# Fermionic mode marginals and number-superselected entanglement

## 1. Premises and conventions

Take finitely many fermionic modes, split into a set $A$ with annihilators $a_i$ and a set $B$ with annihilators $b_j$. They obey

$$\{a_i,a_{i'}^\dagger\}=\delta_{ii'},\qquad \{b_j,b_{j'}^\dagger\}=\delta_{jj'},$$

and all other anticommutators vanish, including those between $A$ and $B$. Every annihilator kills the vacuum $|0\rangle$. The local particle numbers are $N_A=\sum_i a_i^\dagger a_i$ and $N_B=\sum_j b_j^\dagger b_j$.

For an occupation string $x=(x_1,x_2,\dots)$ with $x_i\in\{0,1\}$, put $|x|=\sum_i x_i$ and

$$A_x^\dagger=(a_1^\dagger)^{x_1}(a_2^\dagger)^{x_2}\cdots .$$

Define $B_y^\dagger$ likewise. The vectors $|x,y\rangle=A_x^\dagger B_y^\dagger|0\rangle$ form an orthonormal basis of Fock space, so a normalised pure state is

$$|\Psi\rangle=\sum_{x,y}C_{xy}\,A_x^\dagger B_y^\dagger|0\rangle,\qquad \operatorname{Tr}CC^\dagger=1. \tag{1}$$

Entropies are in bits: $S(\rho)=-\operatorname{Tr}\rho\log_2\rho$ and $h(u)=-u\log_2u-(1-u)\log_2(1-u)$.

## 2. Mode marginals

**Definition.** The marginal $\rho_A$ is the matrix on the Fock space of the $A$ modes for which $\operatorname{Tr}(\rho_AO)=\langle O\rangle$ for every polynomial $O$ in the $a_i$ and $a_i^\dagger$, even or odd. The marginal $\rho_B$ is defined in the same way.

Let $Q_A=\prod_i a_ia_i^\dagger$, the projector on empty $A$ modes. On the Fock space of $A$, the polynomial $A_{x'}^\dagger Q_AA_x$ is the matrix unit $|x'\rangle\langle x|$. The definition therefore fixes every element:

$$(\rho_A)_{xx'}=\langle A_{x'}^\dagger Q_AA_x\rangle. \tag{2}$$

**Ordering.** Neither the order of the $B$ modes nor their position relative to the $A$ modes enters (2). Permuting the $A$ modes relabels the strings and multiplies each $A_x^\dagger$ by a sign, which is a unitary change of basis. The spectrum of $\rho_A$, and likewise that of $\rho_B$, is thus independent of the ordering.

**Evaluation.** Each $a_i$ annihilates $B_y^\dagger|0\rangle$, so $Q_AA_x|\Psi\rangle=\sum_yC_{xy}B_y^\dagger|0\rangle$. Since $Q_A^2=Q_A$, the element (2) is the scalar product of two such vectors:

$$(\rho_A)_{xx'}=\sum_yC_{xy}C_{x'y}^* .$$

To repeat this for $B$, move the $B$ creators to the left. Each of the $|y|$ creators passes $|x|$ others, giving $A_x^\dagger B_y^\dagger=(-1)^{|x||y|}B_y^\dagger A_x^\dagger$. Hence

$$\rho_A=CC^\dagger,\qquad \rho_B=\tilde C^{\mathsf T}\tilde C^*,\qquad \tilde C_{xy}=(-1)^{|x||y|}C_{xy}. \tag{3}$$

## 3. Definite parity gives equal spectra

Let $(-1)^{N_A+N_B}|\Psi\rangle=(-1)^\nu|\Psi\rangle$ with $\nu\in\{0,1\}$. Then $C_{xy}\neq0$ requires $|y|\equiv\nu+|x| \pmod 2$. Because $|x|^2\equiv|x|$,

$$|x||y|\equiv|x|(\nu+|x|)\equiv(\nu+1)|x| \pmod 2 .$$

The exchange sign has become a function of the row index. So $\tilde C=DC$, where $D$ is diagonal with entries $(-1)^{(\nu+1)|x|}$. With $D^2=1$, equation (3) gives

$$\rho_B=C^{\mathsf T}D^2C^*=(C^\dagger C)^{\mathsf T}.$$

By the singular value decomposition, $CC^\dagger$ and $C^\dagger C$ have the same nonzero eigenvalues with the same multiplicities. Transposition preserves them.

**Result.** For a pure state of definite parity, the two marginals have the same nonzero spectrum, whatever the ordering. They define a single mode entanglement

$$E(\Psi)=S(\rho_A)=S(\rho_B). \tag{4}$$

## 4. A state without definite parity

Take one mode on each side and

$$|\chi\rangle=\tfrac12\,(1+a^\dagger+b^\dagger+a^\dagger b^\dagger)|0\rangle .$$

The exchange sign affects the element with $x=y=1$:

$$C=\frac12\begin{pmatrix}1&1\\1&1\end{pmatrix},\qquad \tilde C=\frac12\begin{pmatrix}1&1\\1&-1\end{pmatrix}.$$

Equation (3) gives

$$\rho_A=\frac12\begin{pmatrix}1&1\\1&1\end{pmatrix},\qquad \rho_B=\frac12\begin{pmatrix}1&0\\0&1\end{pmatrix}.$$

The off-diagonal elements also follow directly. From $a|\chi\rangle=\tfrac12(1+b^\dagger)|0\rangle$ one finds $\langle a\rangle=\tfrac12$, while $b|\chi\rangle=\tfrac12(1-a^\dagger)|0\rangle$ gives $\langle b\rangle=0$.

Thus $\rho_A$ is pure and $\rho_B$ is maximally mixed, with entropies of 0 and 1 bit. The parity premise of (4) cannot be dropped.

## 5. Entanglement under local number superselection

**Premises.**

1. Two parties hold the sets $A$ and $B$ in one copy of a state $\rho$, pure or mixed. They share no further quantum resource.
2. Each has a register: an ordinary quantum system of freely chosen finite dimension, whose operators commute with all mode operators. The registers start in a pure product state $\omega$, uncorrelated with the modes.
3. Each local Kraus operator acts on one party's modes and register and commutes with that party's particle number. Finitely many rounds of such operations and of classical communication are allowed.
4. At the end the modes are discarded. The measurement record $r$, of probability $q_r$, leaves the registers in a state $\sigma_r$.

Define the **usable entanglement** as the maximum over these protocols,

$$E_{\rm use}=\max\sum_rq_rE_F(\sigma_r).$$

Here $E_F$ is the entanglement of formation, the least average entanglement entropy over all pure-state decompositions. We use its standard properties. It equals the entanglement entropy on pure states, it is convex, and on a tensor product it does not increase on average under local operations and classical communication (LOCC).

**Step 1: the protocols are LOCC.** Identify $|x,y\rangle$ with $|x\rangle\otimes|y\rangle$. Then $a_i$ acts as $a_i\otimes1$ and $b_j$ as $(-1)^{N_A}\otimes b_j$. An operator that conserves $N_B$ is a sum of monomials of even degree, in which the factors $(-1)^{N_A}$ cancel in pairs. The total Kraus operator $L_r$ of a record is therefore an ordinary tensor product of two local operators. For pure states of definite parity, the entanglement entropy on this tensor product is $S(CC^\dagger)$, which is (4).

**Step 2: coherence between number sectors drops out.** Let $\Pi_{nm}$ project on $N_A=n$, $N_B=m$. For the sectors of nonzero weight define

$$p_{nm}=\operatorname{Tr}(\Pi_{nm}\rho),\qquad \rho_{nm}=\Pi_{nm}\rho\,\Pi_{nm}/p_{nm}.$$

Take the trace over the modes sector by sector. By premise 3, $\Pi_{nm}$ commutes with $L_r$, so

$$\begin{aligned}
q_r\sigma_r&=\sum_{n,m}\operatorname{Tr}_{\rm modes}\!\left[\Pi_{nm}L_r(\rho\otimes\omega)L_r^\dagger\Pi_{nm}\right]\\
&=\sum_{n,m}p_{nm}\operatorname{Tr}_{\rm modes}\!\left[L_r(\rho_{nm}\otimes\omega)L_r^\dagger\right]\\
&=\sum_{n,m}p_{nm}\,q_{r|nm}\,\sigma_{r|nm}.
\end{aligned}$$

Here $q_{r|nm}$ and $\sigma_{r|nm}$ are the probability and register state that the same protocol produces from the input $\rho_{nm}$.

**Step 3: upper bound.** Apply convexity to each $\sigma_r$, then LOCC monotonicity to each input $\rho_{nm}$:

$$\sum_rq_rE_F(\sigma_r)\le\sum_{n,m}p_{nm}\sum_rq_{r|nm}E_F(\sigma_{r|nm})\le\sum_{n,m}p_{nm}E_F(\rho_{nm}).$$

**Step 4: the bound is attained.** Each party measures its particle number. It then swaps the observed number subspace of its modes with a register subspace of equal dimension that contains the initial register state:

$$|i\rangle_{\rm modes}|j\rangle_{\rm reg}\mapsto|j\rangle_{\rm modes}|i\rangle_{\rm reg},$$

with the identity on the orthogonal complement. Both operations conserve the local number. With probability $p_{nm}$ the registers now hold $\rho_{nm}$. Therefore

$$E_{\rm use}=\sum_{n,m}p_{nm}E_F(\rho_{nm}). \tag{5}$$

**Pure state of definite total number $N$.** Now $m=N-n$, and

$$|\Psi\rangle=\sum_n\sqrt{p_n}\,|\psi_n\rangle,$$

where $|\psi_n\rangle$ is the normalised component with $n$ particles in $A$. Each component is pure and has definite parity. Equation (5) becomes

$$\boxed{E_{\rm use}=\sum_np_n\,E(\psi_n)} \tag{6}$$

Different $n$ occupy different rows and different columns of $C$. So $\rho_A$ is block diagonal, with eigenvalues $p_n\lambda_{n\ell}$, where the $\lambda_{n\ell}$ are the marginal eigenvalues of $\psi_n$. Splitting $\log_2(p_n\lambda_{n\ell})$ and using $\sum_\ell\lambda_{n\ell}=1$ gives

$$E(\Psi)=-\sum_np_n\log_2p_n+E_{\rm use}. \tag{7}$$

Superselection removes the Shannon entropy of the local particle number from the mode entanglement.

## 6. One and two shared particles

**One particle.** Let $|\Psi\rangle=(\alpha a^\dagger+\beta b^\dagger)|0\rangle$ with $|\alpha|^2+|\beta|^2=1$. The components $a^\dagger|0\rangle$ and $b^\dagger|0\rangle$ each have pure marginals. By (6) and (7),

$$E_{\rm use}=0,\qquad E(\Psi)=h(|\alpha|^2).$$

**Doubly occupied bonding orbital.** Give each side one orbital with spin $s=\uparrow,\downarrow$, and put $g_s^\dagger=(a_s^\dagger+b_s^\dagger)/\sqrt2$. Using $b_\uparrow^\dagger a_\downarrow^\dagger=-a_\downarrow^\dagger b_\uparrow^\dagger$,

$$g_\uparrow^\dagger g_\downarrow^\dagger|0\rangle=\tfrac12\left[b_\uparrow^\dagger b_\downarrow^\dagger+\left(a_\uparrow^\dagger b_\downarrow^\dagger-a_\downarrow^\dagger b_\uparrow^\dagger\right)+a_\uparrow^\dagger a_\downarrow^\dagger\right]|0\rangle .$$

Hence $(p_0,p_1,p_2)=(\tfrac14,\tfrac12,\tfrac14)$. The components with $n=0$ and $n=2$ have pure marginals. The component with $n=1$ is a spin singlet with marginal eigenvalues $\tfrac12,\tfrac12$, so $E(\psi_1)=1$. Therefore

$$E_{\rm use}=\tfrac12\ \text{bit},\qquad E(\Psi)=\tfrac32+\tfrac12=2\ \text{bits}.$$

## 7. Illustration: neighbouring sites of a half-filled hydrogen chain

**Assumed model.** Take an infinite uniform chain with one orthonormal orbital and one electron per atom. Assume a nearest-neighbour hopping element $-t$ with $t>0$, and no electron–electron interaction. The numbers below belong to this model.

The band is $-2t\cos k$, with $k$ in units of the inverse spacing. The ground state is the Slater determinant that fills $|k|<\pi/2$ for both spins. Let $A$ and $B$ be neighbouring atoms. For each spin, independently of $t$,

$$\langle a_s^\dagger a_s\rangle=\langle b_s^\dagger b_s\rangle=\frac12,\qquad \eta=\langle a_s^\dagger b_s\rangle=\int_{-\pi/2}^{\pi/2}\frac{dk}{2\pi}\,e^{ik}=\frac1\pi .$$

The parties act on these four modes, so $\rho$ is the four-mode marginal of the chain and (5) applies. An atom with 0 or 2 electrons has a one-dimensional state space, which makes $\rho_{nm}$ a product. This leaves the sector $n=m=1$.

**The sector matrix.** Contractions between opposite spins vanish, so Wick's theorem factorises occupation probabilities over spin. For one spin, with $n_a=a_s^\dagger a_s$ and $n_b=b_s^\dagger b_s$,

$$\langle n_an_b\rangle=\langle(1-n_a)(1-n_b)\rangle=\tfrac14-\eta^2,$$

$$\langle n_a(1-n_b)\rangle=\langle(1-n_a)n_b\rangle=\tfrac14+\eta^2 .$$

Use the basis $a_s^\dagger b_{s'}^\dagger|0\rangle$ in the order $\uparrow\uparrow,\uparrow\downarrow,\downarrow\uparrow,\downarrow\downarrow$. The chain has a definite number of electrons of each spin, which leaves one pair of off-diagonal elements:

$$\langle a_\downarrow^\dagger a_\uparrow b_\uparrow^\dagger b_\downarrow\rangle=\langle a_\downarrow^\dagger b_\downarrow\rangle\langle a_\uparrow b_\uparrow^\dagger\rangle=-\eta^2 .$$

With $w_T=(\tfrac14-\eta^2)^2$ and $d=(\tfrac14+\eta^2)^2$,

$$p_{11}\rho_{11}=\begin{pmatrix}w_T&0&0&0\\0&d&-\eta^2&0\\0&-\eta^2&d&0\\0&0&0&w_T\end{pmatrix}.$$

The singlet has weight $w_S=d+\eta^2$. Each of the three triplet states has weight $w_T$, because $d-\eta^2=w_T$. Thus

$$p_{11}=w_S+3w_T=\tfrac14+4\eta^4 .$$

**Entanglement.** The state $\rho_{11}$ is diagonal in the Bell basis, with singlet fraction $f=w_S/p_{11}$. For such a two-qubit state with $f\ge\tfrac12$, Wootters' theorem gives the concurrence $\kappa=2f-1$ and

$$E_F(\rho_{11})=h\!\left(\frac{1+\sqrt{1-\kappa^2}}{2}\right),\qquad E_{\rm use}=p_{11}E_F(\rho_{11}).$$

The doubly occupied bonding orbital is a Slater determinant with the same site occupations and $\eta=\tfrac12$. For it these formulas give $p_{11}=\tfrac12$ and $\kappa=1$, reproducing the $\tfrac12$ bit of Section 6. For the chain they give:

| Quantity | Value |
|---|---|
| Bond amplitude $\eta$ | 0.318 |
| Probability $p_{11}$ of one electron on each atom | 0.291 |
| Singlet fraction $f$ | 0.772 |
| Concurrence $\kappa$ | 0.544 |
| $E_F(\rho_{11})$ in bits | 0.404 |

Two neighbouring atoms of the model chain hold $E_{\rm use}=$ 0.118 bit of usable entanglement, a fraction 0.235 of that in a doubly occupied bonding orbital.

The usable entanglement stays zero up to $\eta=$ 0.207, where the singlet fraction reaches $\tfrac12$, and then rises to the $\tfrac12$ bit of the bonding orbital at $\eta=\tfrac12$. The plot shows $E_{\rm use}$ and its two factors, $p_{11}$ and $E_F(\rho_{11})$, against the bond amplitude, with the site occupations held at $\tfrac12$ per spin. The chain, at $\eta=$ 0.318, falls short of the bonding orbital in both factors, more so in $E_F(\rho_{11})$.

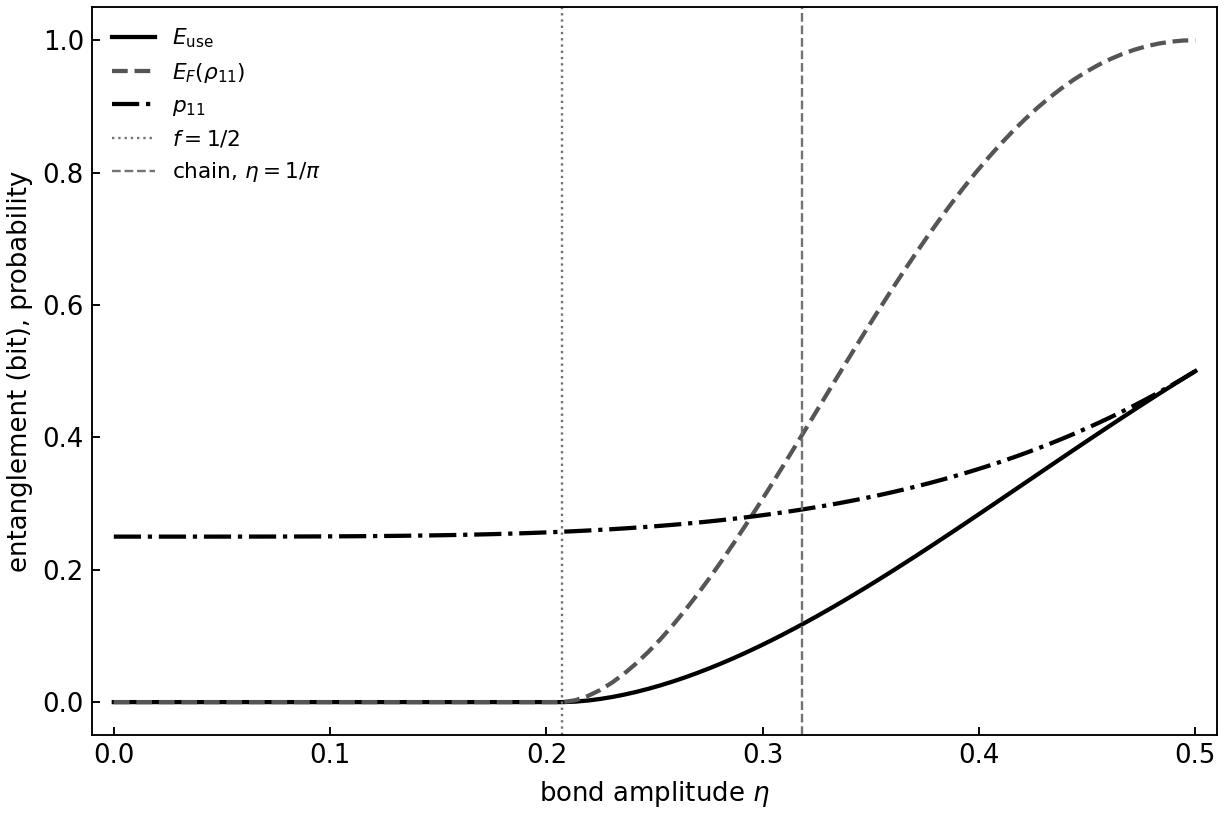

